# Peak temperature of a metallic filament from the voltage

**Lecturer:** A metallic suboxide filament in HfO2 joins two electrodes, both at temperature $T_0$, and carries a steady current. Let $V>0$ be the voltage between its two end faces. If the filament obeys the Wiedemann-Franz law with Lorenz number $L_z$ and loses no heat through its side, its hottest point satisfies

$$T_{\max}^2=T_0^2+\frac{V^2}{4L_z}.$$

**Student:** There is no length in that. If I halve the length at fixed voltage, the field doubles and the Joule heat per volume goes up by a factor of four. Why isn't the short filament hotter?

**Lecturer:** Because the heat also has a shorter way out. To see that the two effects cancel, we need the premises.

1. **Charge.** The current density is $\mathbf J=-\sigma\nabla\varphi$, with $\nabla\cdot\mathbf J=0$ in the steady state. Here $\varphi$ is the electrochemical potential of the carriers divided by their charge. The conductivity $\sigma>0$ may vary smoothly with position and temperature.
2. **Heat.** The heat flux is $\mathbf q=-\kappa\nabla T$, with $\kappa=L_z\sigma T$ and constant $L_z$. Here $\kappa$ is the whole thermal conductivity. Thermoelectric terms are set to zero.
3. **Energy.** In the steady state the heat leaving a volume element equals the Joule heat made in it: $\nabla\cdot\mathbf q=-\mathbf J\cdot\nabla\varphi=\sigma|\nabla\varphi|^2$.
4. **Boundaries.** The filament is one connected body. Its end faces have $T=T_0$ and $\varphi=-V/2$ or $\varphi=+V/2$. On its side, with normal $\mathbf n$, both $\mathbf n\cdot\mathbf J$ and $\mathbf n\cdot\mathbf q$ vanish.

Now stretch the filament by a factor $s$ in all directions, and carry the pattern of $\sigma$, $\varphi$ and $T$ along with it. Both $\nabla\cdot(\kappa\nabla T)$ and $\sigma|\nabla\varphi|^2$ contain two derivatives, so both are multiplied by $1/s^2$. The balance still holds with the same temperatures at corresponding points.

**Student:** That covers a change of size. A filament with a narrow neck isn't a scaled copy of a straight one.

**Lecturer:** Right, so shape needs its own proof. Start by putting the Wiedemann-Franz law into the heat flux. Since $T\nabla T=\tfrac12\nabla(T^2)$,

$$\mathbf q=-L_z\sigma T\nabla T=-\tfrac12\sigma\nabla(L_zT^2).$$

Next, write the Joule heat as a divergence. The product rule and charge conservation give

$$\nabla\cdot(\varphi\mathbf J)=\varphi\,\nabla\cdot\mathbf J+\mathbf J\cdot\nabla\varphi=-\sigma|\nabla\varphi|^2.$$

Add this to the energy balance, and the source cancels:

$$\nabla\cdot(\mathbf q+\varphi\mathbf J)=0.$$

**Student:** You have traded a source for a second flux. What is gained?

**Lecturer:** The second flux has the same form as the first, because $\varphi\mathbf J=-\sigma\varphi\nabla\varphi=-\tfrac12\sigma\nabla(\varphi^2)$. The sum is therefore

$$\mathbf q+\varphi\mathbf J=-\tfrac12\sigma\nabla u,\qquad u=L_zT^2+\varphi^2,$$

and $u$ obeys

$$\nabla\cdot(\sigma\nabla u)=0.$$

The same $\sigma$ stands in front of both gradients. That is where the Wiedemann-Franz law does its work.

**Student:** And the boundary values of $u$?

**Lecturer:** On both end faces $T=T_0$ and $\varphi^2=V^2/4$, so $u$ has the same value on each:

$$u_0=L_zT_0^2+\frac{V^2}{4}.$$

On the side, $\mathbf n\cdot\sigma\nabla u=-2\,\mathbf n\cdot(\mathbf q+\varphi\mathbf J)=0$.

**Student:** So a constant $u=u_0$ fits. But $\sigma$ depends on the unknown temperature. How do you know that no other solution fits?

**Lecturer:** Take any steady solution and evaluate $\sigma$ on it. It is then some positive function of position, and the proof needs no more than that. Let $w=u-u_0$. Since $\nabla w=\nabla u$,

$$\nabla\cdot(w\sigma\nabla w)=\sigma|\nabla w|^2+w\,\nabla\cdot(\sigma\nabla w)=\sigma|\nabla w|^2.$$

Integrate over the filament and use the divergence theorem:

$$\int\sigma|\nabla w|^2\,d^3r=\oint w\,\sigma\,\mathbf n\cdot\nabla w\,dS=0.$$

The surface integral vanishes on the ends because $w=0$ there, and on the side because the normal flux is zero. The integrand on the left is nowhere negative, so $\nabla w=0$ everywhere. The body is connected, so $w$ is constant, and its value on the ends is zero. Hence $u=u_0$ throughout, or

$$T^2=T_0^2+\frac{1}{L_z}\left(\frac{V^2}{4}-\varphi^2\right).$$

**Student:** That gives temperature against potential. Where is the maximum?

**Lecturer:** Since $\varphi^2\ge0$, the right side cannot exceed $T_0^2+V^2/(4L_z)$. Along a path from one end to the other, $\varphi$ runs continuously from $-V/2$ to $+V/2$, so it passes through zero and the bound is reached. This proves the formula.

**Student:** You chose $\pm V/2$. If I ground one electrode, does the answer change?

**Lecturer:** No. Let $\phi=\varphi+V/2$, which runs from $0$ to $V$. The bracket becomes $V^2/4-(\phi-V/2)^2=\phi(V-\phi)$, and its largest value is still $V^2/4$, at $\phi=V/2$.

**Student:** Then shape has no effect at all?

**Lecturer:** It affects where the hottest point lies. Take a cone cut by two spherical caps at distances $r=a$ and $r=2a$ from its apex, with uniform $\sigma$. The current is radial, so $r^2\,d\varphi/dr$ is constant, and the end values fix

$$\varphi(r)=V\left(\frac32-\frac{2a}{r}\right).$$

This vanishes at $r=4a/3$, one third of the way from the narrow end. The hot spot has moved towards the narrow end, but its temperature is the same as in a straight filament.

**Student:** I'd trust this more if I saw one case solved without your function $u$.

**Lecturer:** Take a straight filament of length $\ell$ with constant $\kappa$, so that $\sigma=\kappa/(L_zT)$. Let $x$ run from $-\ell/2$ to $\ell/2$, and let $j$ be the magnitude of the uniform current density. The Joule heat per volume is $j^2/\sigma=j^2L_zT/\kappa$, and the heat balance reads

$$\frac{d^2T}{dx^2}=-k^2T,\qquad k=\frac{j\sqrt{L_z}}{\kappa}.$$

With $T=T_0$ at both ends and $0<k\ell/2<\pi/2$, which keeps $T$ positive, the solution is

$$T(x)=T_0\,\frac{\cos kx}{\cos(k\ell/2)},\qquad T_{\max}=\frac{T_0}{\cos(k\ell/2)}.$$

The voltage is the integral of the field $j/\sigma$:

$$V=\frac{jL_z}{\kappa}\int_{-\ell/2}^{\ell/2}T\,dx=2\sqrt{L_z}\,T_0\tan\frac{k\ell}{2}.$$

Now eliminate the angle with $1+\tan^2=1/\cos^2$:

$$T_0^2+\frac{V^2}{4L_z}=\frac{T_0^2}{\cos^2(k\ell/2)}=T_{\max}^2.$$

Length, current density and $\kappa$ have all dropped out.

**Student:** What about small voltages? With constant $\sigma$ and $\kappa$ I get a parabola, and its peak rise is $\sigma V^2/(8\kappa)$.

**Lecturer:** Expand the square root to lowest order in $V$:

$$T_{\max}-T_0\simeq\frac{V^2}{8L_zT_0}.$$

Your expression becomes the same thing when $\kappa=L_z\sigma T_0$ is inserted.

**Student:** And how does the heat divide between the electrodes?

**Lecturer:** Because $u$ is constant, $\mathbf q=-\varphi\mathbf J$ everywhere. For total current $I$, each end face has $|\varphi|=V/2$, so a heat current $IV/2$ leaves through it. The two electrodes share the power $IV$ equally, even for the cone.

**Student:** Then give me a number for the HfO2 cell.

**Lecturer:** Take $V=$ 0.5 V between the end faces and $T_0=$ 300 K. Any voltage dropped elsewhere in the circuit has already been subtracted. For the model filament we assume the Sommerfeld value of the Lorenz number, which holds for degenerate electrons with elastic scattering:

$$L_z=\frac{\pi^2}{3}\left(\frac{k_B}{e}\right)^2.$$

This equals 2.44 × 10⁻⁸ V²/K². The two terms under the root are then

- $T_0^2=$ 90000 K²
- $V^2/(4L_z)=$ 2.56 × 10⁶ K²

Their sum gives $T_{\max}=$ **1627 K**, a rise of 1327 K above the electrodes.

**Student:** That is more than five times $T_0$, and you never asked for the filament's diameter.

**Lecturer:** The diameter enters the current and the power, but not the peak temperature. The number belongs to the model: Wiedemann-Franz conduction with this constant $L_z$ from $T_0$ up to $T_{\max}$, no thermoelectric terms, both ends at $T_0$, and no heat through the side.

The curves for a straight filament and for the cone rise to the same peak temperature. They show $T$ against the fraction $s$ of the length, counted from the narrow end of the cone, for $V=$ 0.5 V, $T_0=$ 300 K and uniform $\sigma$ in each filament. Only the place of the peak differs: halfway along the straight filament, and one third of the way along the cone.

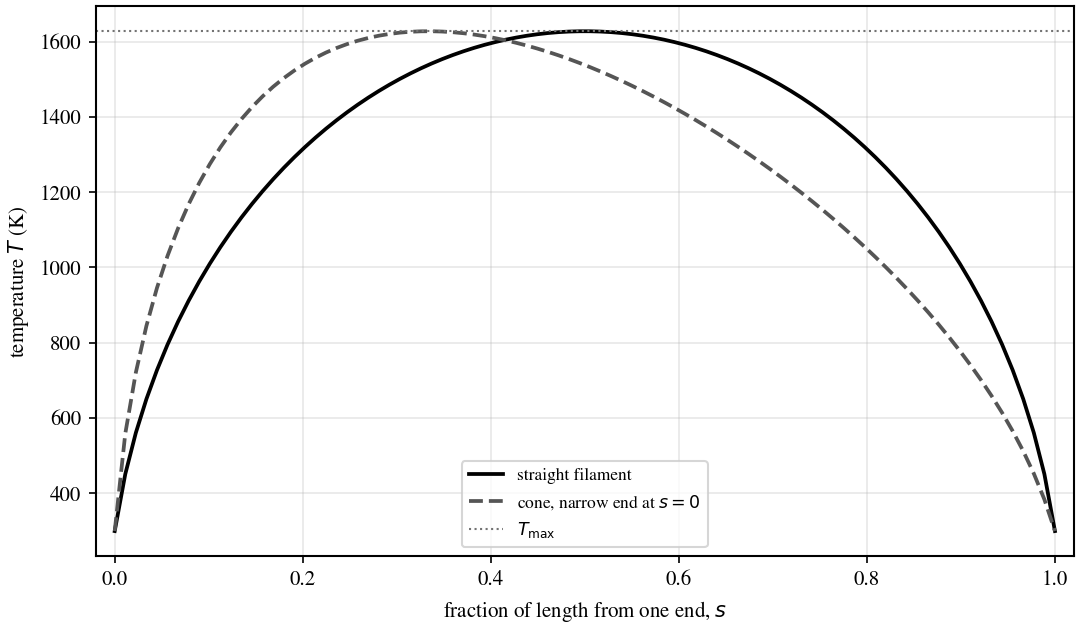

